Dear colleague,

The first derivation in this letter is wrong, and so is the ratio of capture time to emission time that it ends with. It treats an electron trap in the SiO₂ of a silicon n-channel transistor, and it fails by swapping capture and emission where the carrier is a hole. I follow it with the symptom by which you can recognise the mistake, the faulty line, the mended derivation and the size of the error at 300 K.

1. Premises and conventions

The defect has two states, which I call empty and filled; the filled state holds one electron more. All energies are electron energies and increase upward, k is Boltzmann's constant, T the temperature and q the positive elementary charge. The two states have electronic degeneracies g₀ (empty) and g₁ (filled), and g = g₀/g₁. If Z₀ and Z₁ are the partition functions of the defect together with the surrounding lattice in the two states, the trap level E_T is defined by

   Z₀/Z₁ = g exp(E_T/kT).   (1)

Thus E_T is the free energy needed to add the electron, with lattice relaxation included and the electronic degeneracy counted separately.

The silicon is the defect's one reservoir. You hold source, drain and body at the same potential and keep the gate voltage constant, so that the conduction band and the valence band are in equilibrium with a common Fermi level E_F. The defect exchanges no electrons with the gate. The lattice returns to thermal equilibrium between jumps, so each kind of jump has a constant rate, and the mean stay in a state is the reciprocal of the total rate of leaving it.

The capture time τ_c is the mean stay in the empty state, and the emission time τ_e is the mean stay in the filled state. Both names refer to the electron. The probability P that the defect is filled obeys

   dP/dt = (1 − P)/τ_c − P/τ_e,   (2)

with the steady value P = 1/(1 + τ_c/τ_e). I shall use the abbreviation

   R = g exp((E_T − E_F)/kT).   (3)

2. The wrong attempt

The attempt sets out to cover a gate sweep from inversion down into depletion, so it lets the trap communicate with both bands. Let E_C and E_V be the band edges at the interface and N_C and N_V the effective densities of states. With Boltzmann statistics the electron and hole densities there are

   n = N_C exp(−(E_C − E_F)/kT),
   p = N_V exp(−(E_F − E_V)/kT).

The capture coefficients are C_n = σ_n v θ_n and C_p = σ_p v θ_p, where σ is a cross-section, v a thermal velocity and θ the factor for tunnelling from the interface to the defect. The Shockley–Read–Hall rates for these non-degenerate bands, each a probability per unit time, are

   electron capture:  c_n = C_n n,
   electron emission:  e_n = g C_n N_C exp(−(E_C − E_T)/kT),
   hole capture:  c_p = C_p p,
   hole emission:  e_p = (1/g) C_p N_V exp(−(E_T − E_V)/kT).   (4)

Dividing the rates in pairs gives

   e_n/c_n = R,   e_p/c_p = 1/R.   (5)

The attempt now argues that rates of independent processes add, so that the two captures make up the capture rate and the two emissions make up the emission rate. With a subscript w on every wrong quantity,

   1/τ_c,w = c_n + c_p,   1/τ_e,w = e_n + e_p.   (6)

To express the relative strength of the two bands I define the positive number

   η = e_p/c_n = [C_p N_V/(g C_n N_C)] exp((E_C + E_V − E_T − E_F)/kT).   (7)

By (5), e_n = R c_n, e_p = η c_n and c_p = Rη c_n. Inserting these in (6) and cancelling c_n, the attempt arrives at

   R_w = τ_c,w/τ_e,w = (R + η)/(1 + Rη).   (8, wrong)

3. The symptom

The ratio (8) depends on the cross-sections and tunnelling factors, because η contains σ_p θ_p/(σ_n θ_n). At fixed R its derivative is

   ∂R_w/∂η = (1 − R²)/(1 + Rη)²,   (9)

which is nonzero unless R = 1. By (2), the steady occupation would then depend on how easily carriers reach the defect. But the defect is in equilibrium with one reservoir, so its occupation follows from the Gibbs distribution, which is built from energies, degeneracies, T and E_F and contains no rate coefficient. This contradiction is enough to reject (8).

In your gate sweep the same fault would take a form that you can see on a plot. Subtracting 1 from (8) gives

   R_w − 1 = (R − 1)(1 − η)/(1 + Rη).   (10)

The two mean stays are therefore predicted to be equal at R = 1 and again at η = 1. Lower the Fermi level while holding the trap level and the band edges fixed: by (3) and (7), R and η both grow. Once both exceed 1, equation (10) gives R_w < 1, so the trap is said to be filled more than half the time. The attempt claims that you can fill an electron trap by taking electrons away from its reservoir.

The attempt also breaks detailed balance. Its steady occupation is P_w = 1/(1 + R_w) = (1 + Rη)/[(1 + R)(1 + η)], and the net number of electrons passing per unit time from the conduction band into the defect is then

   J = c_n(1 − P_w) − e_n P_w = c_n η(1 − R)/(1 + η).   (11)

In equilibrium J must vanish. According to (11), a trap with R > 1 would feed electrons into the conduction band for as long as you cared to wait.

Three other checks would let the mistake through. For η → 0, where the valence band is cut off, R_w tends to R, which I show below to be the right ratio. At R = 1, equation (8) gives 1 for every η. Finally, by (2), a disturbed occupation relaxes at the rate 1/τ_c + 1/τ_e, and this is the sum of all four rates in (4) however they are divided between the two terms. A relaxation time thus cannot tell you whether they were divided correctly; you need the occupation that the relaxation ends at, or the two mean stays separately.

4. The faulty line

The faulty line is (6). Rates do add when they lead out of the same state, but (6) groups them by the words capture and emission, and those words change their meaning with the carrier. A hole is a missing electron in the valence band. When the defect captures a hole, its electron drops into that vacancy, and the defect becomes empty. When the defect emits a hole, it takes an electron from the valence band and becomes filled. The four processes therefore act as follows:

   electron capture, c_n:  empty → filled,
   hole emission, e_p:  empty → filled,
   electron emission, e_n:  filled → empty,
   hole capture, c_p:  filled → empty.

Line (6) has c_p and e_p in each other's places. You can confirm this by counting charge. In the process that (6) calls hole capture, the silicon loses a charge +q while the defect goes from empty to filled and gains a charge −q, so the total charge changes by −2q. With the assignment just listed the defect gains the +q that the silicon loses, and charge is conserved.

5. The mended derivation

I shall follow the electron throughout and bring in the word hole at the end. This derivation needs neither Boltzmann statistics nor a model of the cross-section. Its additional premise is that the coupling between defect and silicon is weak, so that transitions obey Fermi's golden rule.

Take a single one-electron state j of the silicon, in either band, with energy ε_j and a definite spin. It is occupied with the Fermi–Dirac probability

   f_j = 1/[1 + exp((ε_j − E_F)/kT)],

from which

   1 − f_j = f_j exp((ε_j − E_F)/kT).   (12)

Let a label the microscopic states of the empty defect and its lattice, with energies U_a, and let b label those of the filled defect and its lattice, with energies U_b. Their thermal probabilities within each charge state are exp(−U_a/kT)/Z₀ and exp(−U_b/kT)/Z₁. A transition that moves the electron from j into the defect conserves energy, so U_b = U_a + ε_j. Its golden-rule rate W_ab equals the rate of the reverse transition, since the two contain the same squared matrix element and the same condition on the energy. The tunnelling factor and the overlap of the lattice states are both inside W_ab.

The thermally averaged rate α_j for filling the defect from an occupied state j, and the rate β_j for emptying it into a vacant state j, are

   α_j = Σ_ab W_ab exp(−U_a/kT)/Z₀,
   β_j = Σ_ab W_ab exp(−U_b/kT)/Z₁.

Substitute U_b = U_a + ε_j in the second sum. It becomes the first sum multiplied by (Z₀/Z₁) exp(−ε_j/kT), and with (1),

   β_j = g exp((E_T − ε_j)/kT) α_j.   (13)

Filling requires j to be occupied, and emptying requires it to be vacant. On multiplying (12) by (13), the energy ε_j drops out:

   β_j (1 − f_j) = R α_j f_j.   (14)

Every state of the silicon thus contributes to emptying and to filling in the same proportion R, whatever its energy and however strongly it is coupled. The total rates are

   1/τ_c = Σ_j α_j f_j,   1/τ_e = Σ_j β_j (1 − f_j),

and by (14) the second sum is R times the first. The result is

   τ_c/τ_e = g exp((E_T − E_F)/kT),   (15)

with g the ratio of the degeneracy of the empty state to that of the filled state. It holds for a two-state defect that is weakly coupled to one reservoir in equilibrium, with the lattice thermalised at the reservoir's temperature between jumps. The rates W_ab have cancelled, so at given E_T − E_F the ratio is independent of cross-section and tunnelling factor, although each time separately depends on them.

To recover the four named rates, split the sums by band. Over the conduction band, the sum of α_j f_j is c_n and the sum of β_j (1 − f_j) is e_n. Over the valence band, the sum of α_j f_j is e_p and the sum of β_j (1 − f_j) is c_p; this last sum contains the probability 1 − f_j of finding a hole, as hole capture must. Equation (14), summed over each band, proves both relations (5). In the Boltzmann limit c_n is proportional to n and c_p to p, which defines C_n and C_p, and (5) then gives the emission rates in (4). The attempt was therefore sound up to (5), and the line that should have replaced (6) is

   1/τ_c = c_n + e_p,   1/τ_e = e_n + c_p.   (16)

These rates equal c_n(1 + η) and R c_n(1 + η), so η cancels from their ratio. The steady occupation is P = 1/(1 + R), which agrees with the Gibbs weights Z₀ for the empty state and Z₁ exp(E_F/kT) for the filled one. The net flow c_n(1 − P) − e_n P is now zero, and the two mean stays are equal at R = 1 and nowhere else. All three forms of the symptom have gone.

If you prefer to name the times after the hole, the wait for hole capture is the stay in the filled state, τ_c,h = τ_e, and the wait for hole emission is the stay in the empty state, τ_e,h = τ_c. Hence

   τ_c,h/τ_e,h = (1/g) exp((E_F − E_T)/kT).   (17)

In passing from electrons to holes you must both reverse the sign of the exponent and invert the degeneracy ratio.

6. The size of the error

Dividing (8) by the right ratio R gives the error factor

   M = R_w/R = (1 + η/R)/(1 + Rη) = (1 + e_p/e_n)/(1 + c_p/c_n).   (18)

By (9), M moves monotonically from 1 at η = 0 to 1/R² as η → ∞. In the latter limit the defect communicates with the valence band alone, and the attempt returns 1/R, the reciprocal of the right answer.

For numbers I take a model transistor at 300 K. Two inputs are compiled values for silicon: the band gap E_C − E_V = 1.12 eV (listed by Wing, 2021) and the static dielectric constant ε_Si = 11.7 (Ioffe Institute). All the other parameters are assumed, so the results belong to the model.

For the silicon I assume N_C = N_V = 2 × 10¹⁹ cm⁻³, Boltzmann statistics, and a uniform p-type body with fully ionised acceptors and a bulk hole density p_b = 10¹⁷ cm⁻³. The layer that stands for the SiO₂ has an assumed thickness t_ox = 5 nm, an assumed dielectric constant ε_ox = 4 and no space charge. I assume that the trap lies at a distance x = 0.5 nm from the interface, that its level at flat band is D₀ = 0.7 eV above E_V, and that g₀ = 1 and g₁ = 2, so that the assumed degeneracy ratio is g = 0.5.

For the kinetics I assume σ_n = σ_p = 10⁻¹⁵ cm² and v = 10⁷ cm/s. Each tunnelling factor is θ = exp(−2x√(2mΦ)/ħ), with an assumed mass m of 0.5 free-electron masses and assumed barriers Φ of 3 eV for electrons and 4.5 eV for holes, all taken as independent of bias. This gives θ_n = 0.00188 and θ_p = 4.60 × 10⁻⁴.

Let ψ ≥ 0 be the potential of the silicon surface relative to the bulk, and put u = qψ/kT. The bulk electron density is n_b = (N_C N_V/p_b) exp(−(E_C − E_V)/kT), and at the interface n = n_b exp(u) and p = p_b exp(−u). Where the reduced potential has the value u, the charge density is q[p_b(exp(−u) − 1) − n_b(exp(u) − 1)]. Integrating Poisson's equation once from the field-free bulk, and using the continuity of the electric displacement, gives the oxide field

   F = √{2ε_Si ε₀ kT [p_b(exp(−u) + u − 1) + n_b(exp(u) − u − 1)]}/(ε_ox ε₀),

where ε₀ is the vacuum permittivity. The gate voltage V measured from flat band, the Fermi level at the interface and the trap level, which I take to follow the local potential rigidly, are

   V = ψ + F t_ox,
   E_F − E_V = kT ln(N_V/p_b) + qψ,
   E_T − E_V = D₀ − qxF.   (19)

The depth x thus enters the right ratio through the trap level, although the tunnelling factor has cancelled. Since F increases with ψ, raising the gate voltage lowers E_T − E_F, and R falls monotonically. Equations (3), (4), (6) and (19) give the following values.

   ψ (V) ; V (V) ; right ratio R ; wrong ratio R_w ; error factor M
   0.05 ; 0.0930 ; 1.76 × 10⁸ ; 2.11 × 10⁻⁴ ; 1.20 × 10⁻¹²
   0.20 ; 0.307 ; 4.14 × 10⁵ ; 0.0545 ; 1.32 × 10⁻⁷
   0.40 ; 0.557 ; 149 ; 60.9 ; 0.408
   0.55 ; 0.736 ; 0.403 ; 0.403 ; 1.00
   0.85 ; 1.09 ; 3.01 × 10⁻⁶ ; 3.01 × 10⁻⁶ ; 1.00

The wrong ratio rises and then falls again, as (10) foretold. The true point of equal stays is at V = 0.709 V. The attempt adds a false one at V = 0.406 V, where η = 1 and the right ratio is 1.91 × 10⁴.

The right ratio falls steadily and passes through 1 only once, at ψ = 0.527 V, whereas the wrong one starts many decades below it, climbs through 1 at ψ = 0.277 V and then turns over to join it. Both are plotted against the surface potential over the range of the table, for the trap with D₀ = 0.7 eV at 300 K and with all other parameters as above.

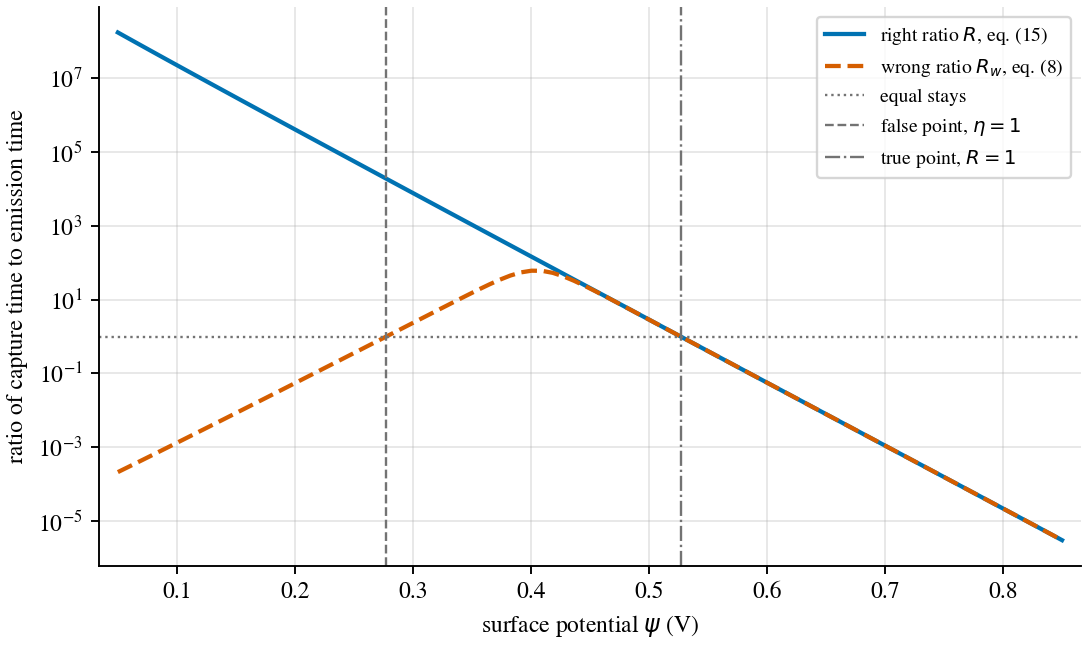

You can follow the slip through the third row, where the rates are c_n = 0.0605 s⁻¹, e_n = 9.02 s⁻¹, c_p = 0.0877 s⁻¹ and e_p = 5.88 × 10⁻⁴ s⁻¹. The mended line (16) gives τ_c = 16.4 s, whereas (6) counts hole capture as filling and shortens this to 6.75 s. Multiply the hole cross-section by 10, and the wrong ratio falls from 60.9 to 9.63, while the right one stays at 149.

In the first row the surface is slightly depleted and hole capture is the fastest of the four processes. The right times are τ_c = 2650 s and τ_e = 1.50 × 10⁻⁵ s, and the trap is filled with probability 5.68 × 10⁻⁹. The attempt gives τ_c,w = 1.50 × 10⁻⁵ s and τ_e,w = 0.0713 s, and a probability of 0.9998. It reports a nearly empty trap as nearly full. To obtain that ratio from (15) you would have to lower the trap level by −kT ln M = 0.710 eV.

In the last two rows the surface is inverted, with n > p, and M differs from 1 by less than one part in a thousand. By (18), this agreement requires no more than that c_p/c_n and e_p/e_n both be small; in the last row they are 1.1 × 10⁻¹⁵ and 1.2 × 10⁻⁴. Inversion makes the first of these small, but the second is set by the position of the trap level relative to the band edges, and by (4) it grows by a factor exp(2Δ/kT) when the level is lowered by Δ. For a second trap with an assumed D₀ = 0.4 eV and all other parameters unchanged, the error factor at the gate voltage of the last row is M = 1.46 × 10⁶. Line (6) can therefore spoil the ratio for an electron trap even when your n-channel is inverted, while (16) gives the ratio (15) for both traps at every bias in the table.